# Moreau–Yosida regularisation of a weakly modulated electron gas

## Problem

I take a model doped semiconductor: a spin-unpolarised, zero-temperature electron gas of mean density $n_0$ = 0.0100 nm⁻³ on a neutralising background, with assumed mass $m$ = 0.3 $m_e$ and assumed relative permittivity $\kappa$ = 12. The external potential energy is $v=v_0\cos q_0x$, with $v_0$ = 10 meV and period $L=2\pi/q_0$ = 20 nm.

Density modulations and potentials belong to the Hilbert space of real, zero-mean, $L$-periodic square-integrable functions, with $\langle f,g\rangle=L^{-1}\int_0^L fg\,dx$. For $s=\sum_{q\ne0}s_qe^{iqx}$ I define the energy per volume on this whole space by

$$F[s]=\frac12\sum_{q\neq0}K(q)|s_q|^2,\qquad K(q)=\frac{2E_F}{3n_0}+\frac{\hbar^2q^2}{4mn_0}+\frac{e^2}{\kappa\epsilon_0q^2},$$

with $E_F=\hbar^2(3\pi^2n_0)^{2/3}/2m$. These are the second-order Thomas–Fermi, von Weizsäcker and Hartree terms. For $\varepsilon>0$,

$$F_\varepsilon[\rho]=\min_s\left(F[s]+\frac{\|\rho-s\|^2}{2\varepsilon}\right).$$

My conjugate convention is $E[v]=\inf_\rho(F[\rho]+\langle v,\rho\rangle)$, and likewise for $E_\varepsilon$.

Show that $F_\varepsilon$ has a $1/\varepsilon$-Lipschitz gradient. Solve the regularised problem for $\varepsilon$ = 0.05 and 2 eV⁻¹ nm⁻³, and recover the unregularised energy and modulation.

## Solution

**Gradient.** $F$ is convex, nonnegative, finite at zero and, as a supremum of continuous partial sums, lower semicontinuous. The strictly convex, coercive penalty then gives a unique minimiser $p$, at which $g=(\rho-p)/\varepsilon$ is a subgradient of $F$.

I bound $F_\varepsilon[\rho+h]$ from below using $F[s]\ge F[p]+\langle g,s-p\rangle$, and from above using the trial $s=p$:

$$0\le F_\varepsilon[\rho+h]-F_\varepsilon[\rho]-\langle g,h\rangle\le\frac{\|h\|^2}{2\varepsilon}.$$

Hence $F_\varepsilon$ is Fréchet differentiable with gradient $g$. Adding the subgradient inequalities at two points gives $\langle\Delta g,\Delta p\rangle\ge0$. With $\Delta p=\Delta\rho-\varepsilon\Delta g$ and Cauchy–Schwarz,

$$\|\Delta g\|\le\|\Delta\rho\|/\varepsilon.$$

**Conjugate.** Substituting $d=\rho-s$ separates the minimisations:

$$E_\varepsilon[v]=\inf_s\big(F[s]+\langle v,s\rangle\big)+\min_d\left(\frac{\|d\|^2}{2\varepsilon}+\langle v,d\rangle\right).$$

The second minimum lies at $d=-\varepsilon v$. If $\rho_*$ minimises the unregularised problem, the regularised energy and its minimiser, the quasidensity, are

$$\boxed{E_\varepsilon[v]=E[v]-\tfrac12\varepsilon\|v\|^2,\qquad\rho_\varepsilon=\rho_*-\varepsilon v.}$$

**Model.** Minimising mode by mode, I find $p_q=\rho_q/(1+\varepsilon K)$, so

$$F_\varepsilon[\rho]=\frac12\sum_{q\ne0}K_\varepsilon(q)|\rho_q|^2,\qquad K_\varepsilon=\frac{K}{1+\varepsilon K}.$$

Since $K_\varepsilon\to1/\varepsilon$ as $q\to\infty$, the Lipschitz constant cannot be lowered here.

Undriven modes vanish at the minimum. For $\rho=a\cos q_0x$ I minimise $K_\varepsilon(q_0)a^2/4+v_0a/2$ and obtain

$$a_\varepsilon=-\frac{v_0}{K_\varepsilon(q_0)},\qquad E_\varepsilon=-\frac14\frac{v_0^2}{K_\varepsilon(q_0)}.$$

As $\|v\|^2=v_0^2/2$, the boxed relations require adding $\varepsilon v_0$ to the amplitude and $\varepsilon v_0^2/4$ to the energy.

**Numbers.** With $q_0$ = 0.314 nm⁻¹ and $E_F$ = 56.4 meV, the three terms of $K(q_0)$ are 3.76, 0.627 and 15.28 eV nm³, totalling 19.67 eV nm³.

| $\varepsilon$ (eV⁻¹ nm⁻³) | 0.05 | 2 |
|---|---|---|
| $K_\varepsilon(q_0)$ (eV nm³) | 9.916 | 0.4876 |
| $a_\varepsilon$ (nm⁻³) | −0.001008 | −0.020508 |
| $E_\varepsilon$ (eV nm⁻³) | −2.52 × 10⁻⁶ | −5.127 × 10⁻⁵ |
| $a_\varepsilon+\varepsilon v_0$ (nm⁻³) | −5.08 × 10⁻⁴ | −5.08 × 10⁻⁴ |
| $E_\varepsilon+\tfrac14\varepsilon v_0^2$ (eV nm⁻³) | −1.27 × 10⁻⁶ | −1.27 × 10⁻⁶ |

Both columns reproduce the model's unregularised values, $a_*=-v_0/K(q_0)$ = −5.08 × 10⁻⁴ nm⁻³ and $E=-\tfrac14v_0^2/K(q_0)$ = −1.27 × 10⁻⁶ eV nm⁻³, without taking $\varepsilon\to0$.

The modulation $|a_*|$ is 5.1% of $n_0$, so $n_0+\rho_*$ is positive everywhere. At the larger $\varepsilon$, however, $|a_\varepsilon|/n_0$ = 2.05 exceeds one. There $n_0+\rho_\varepsilon$ is negative near the maxima of $v$, and I must add $\varepsilon v$ before reading it as an electron density.

Compared with the recovered amplitude $|a_\varepsilon+\varepsilon v_0|$, which equals $|a_*|$ at every $\varepsilon$, the quasidensity amplitude $|a_\varepsilon|$ is larger by $\varepsilon v_0$; I plot both in units of $n_0$ for $v_0$ = 10 meV and $L$ = 20 nm. The curves nearly coincide at small $\varepsilon$ and differ by a factor of two at $\varepsilon=1/K(q_0)$ = 0.0508 eV⁻¹ nm⁻³. Beyond $\varepsilon$ = 0.95 eV⁻¹ nm⁻³, $|a_\varepsilon|$ exceeds $n_0$ and $n_0+\rho_\varepsilon$ is no longer positive everywhere.

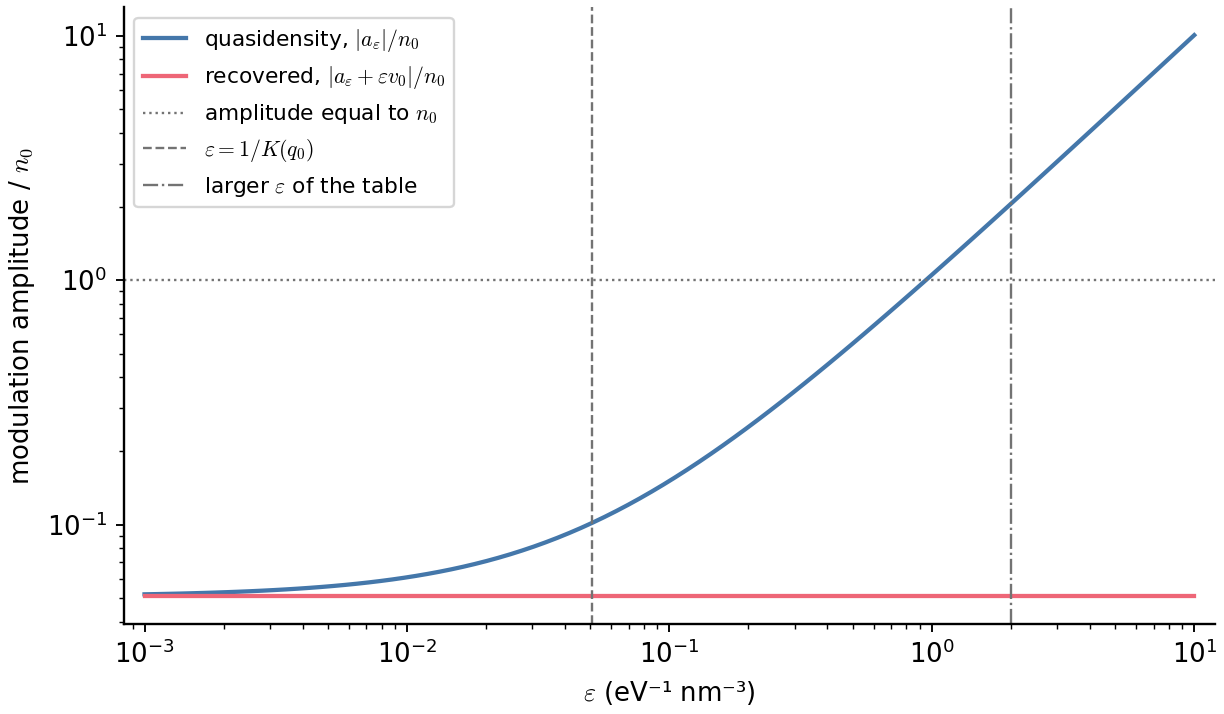

